SMEARING WIDTH AND FERMI LEVEL NEAR A PSEUDOGAP

Result

Let D(ε) be the density of states per primitive cell, both spins included, of a metal with fixed bands and a converged Brillouin-zone integration. Let d(t) be an even, normalised smearing function with second moment M₂ = ∫ t² d(t) dt. For width σ and fixed electron number N,

μ = E_F − M₂ σ² D′(E_F) / [2 D(E_F)] + O(σ⁴)
F = E₀ − M₂ σ² D(E_F) / 2 + O(σ⁴)
E = E₀ + M₂ σ² D(E_F) / 2 + O(σ⁴)

E_F and E₀ are the Fermi level and band energy at σ = 0, E is the band energy with smeared occupations, and F = E − σS, with S defined in the proof. M₂ is 1/2 for the Gaussian d = exp(−t²)/√π and π²/3 for the Fermi-Dirac form d = 1/[4 cosh²(t/2)], where σ = k_B T.

Premises: D is bounded, vanishes below some energy, is three times continuously differentiable near E_F, and D(E_F) > 0. The function d falls off faster than any power of t.

Question

A model bcc metal has a pseudogap with its minimum at ε = 0:

D(ε) = D_m + cε² for |ε| ≤ B.

The model counts the states in this window alone. Assumed parameters are D_m = 0.5 eV⁻¹, c = 2 eV⁻³, B = 1 eV and E_F = 0.3 eV. The reference calculation uses Gaussian smearing with σ = 0.05 eV. How do μ − E_F, F − E₀ and E − E₀ respond to each of these changes, made one at a time?

(a) σ is doubled.
(b) The Gaussian is replaced by the Fermi-Dirac form at the same σ.
(c) N is lowered until E_F lies at the minimum.
(d) N is lowered further, until E_F lies as far below the minimum as it lay above it.
(e) The pseudogap is deepened by halving D_m, with c and E_F kept and N adjusted.

E_F and E₀ belong in each case to the changed system at σ = 0.

Answer by reasoning

In the reference case D rises through E_F. At fixed μ, smearing would fill more states above μ than it empties below, so μ must fall to conserve N. The transfer of electrons upwards raises E; the term −σS is twice as large and lowers F.

(a) Every shift is proportional to σ², so each grows fourfold and keeps its sign.
(b) Every shift is proportional to M₂, so each grows by the factor 2π²/3 = 6.58 and keeps its sign.
(c) D′ = 0 at the minimum, so the shift of μ vanishes. The energy shifts shrink by the factor D_m/D(E_F) = 0.735.
(d) D is the same as in the reference case and D′ has the opposite sign. Thus μ rises by as much as it fell before, and the energy shifts are unchanged.
(e) D(E_F) falls while D′(E_F) = 2cE_F stays. The energy shifts shrink, but the shift of μ grows.

The plot below shows the leading term of μ − E_F against E_F for Gaussian smearing with σ = 0.05 eV and c = 2 eV⁻³, for the reference D_m and for half that value. Both curves pass through zero at the minimum and change sign there, as (c) and (d) require. At the reference E_F the curve for the halved D_m lies further below zero, which is case (e).

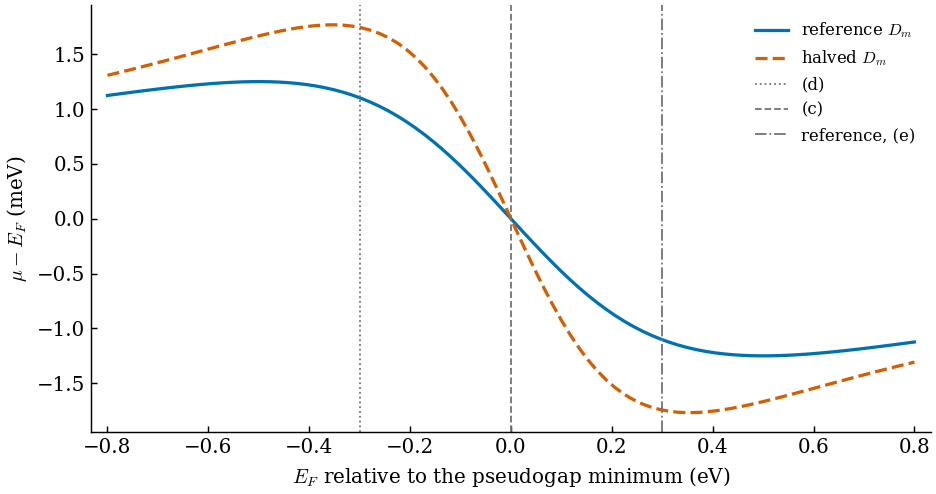

Answer by calculation

For the reference case D(E_F) = 0.680 eV⁻¹ and D′(E_F) = 1.20 eV⁻². The leading terms, in meV, are:

Case | μ − E_F | F − E₀ | E − E₀
Reference | −1.10 | −0.425 | 0.425
(a) | −4.41 | −1.70 | 1.70
(b) | −7.26 | −2.80 | 2.80
(c) | 0 | −0.312 | 0.312
(d) | 1.10 | −0.425 | 0.425
(e) | −1.74 | −0.269 | 0.269

Proof

1. With sharp occupations,

Ω₀(μ) = ∫_{−∞}^{μ} (ε − μ) D(ε) dε, Ω₀′ = −N₀(μ), Ω₀″ = −D(μ),

where N₀(μ) is the number of states below μ.

2. The smeared occupation is f(ε) = ∫_{−∞}^{(μ−ε)/σ} d(t) dt. Define

S = −∫ D(ε) ∫_{−∞}^{(μ−ε)/σ} t d(t) dt dε, Ω = E − σS − μN.

For the Fermi-Dirac form S is the electronic entropy divided by k_B. Exchanging the integrations gives

Ω(μ,σ) = ∫ d(t) Ω₀(μ − σt) dt
N = ∫ d(t) N₀(μ − σt) dt
S = −∫ t d(t) N₀(μ − σt) dt.

3. Expand in σt. Odd moments of d vanish. Since Ω₀ and N₀ grow at most as powers of their argument, the region where σt is not small contributes less than any power of σ. Hence

Ω = Ω₀(μ) − M₂σ²D(μ)/2 + O(σ⁴)
N = N₀(μ) + M₂σ²D′(μ)/2 + O(σ⁴)
σS = M₂σ²D(μ) + O(σ⁴).

4. Fixed N means N = N₀(E_F). The second line then gives D(E_F)(μ − E_F) = −M₂σ²D′(E_F)/2 + O(σ⁴), which is the stated shift of μ.

5. In F = Ω + μN, the sum Ω₀(μ) + μN equals E₀ at μ = E_F and has zero slope there. The shift of μ therefore enters it at order σ⁴, and F follows. Adding σS gives E. ∎

Check without expansion

Solving for μ with the full smeared occupations in the model window, then integrating the energies, gives for the reference case μ − E_F = −1.10 meV, F − E₀ = −0.425 meV and E − E₀ = 0.426 meV. For case (b) the same procedure gives μ − E_F = −7.13 meV and F − E₀ = −2.83 meV.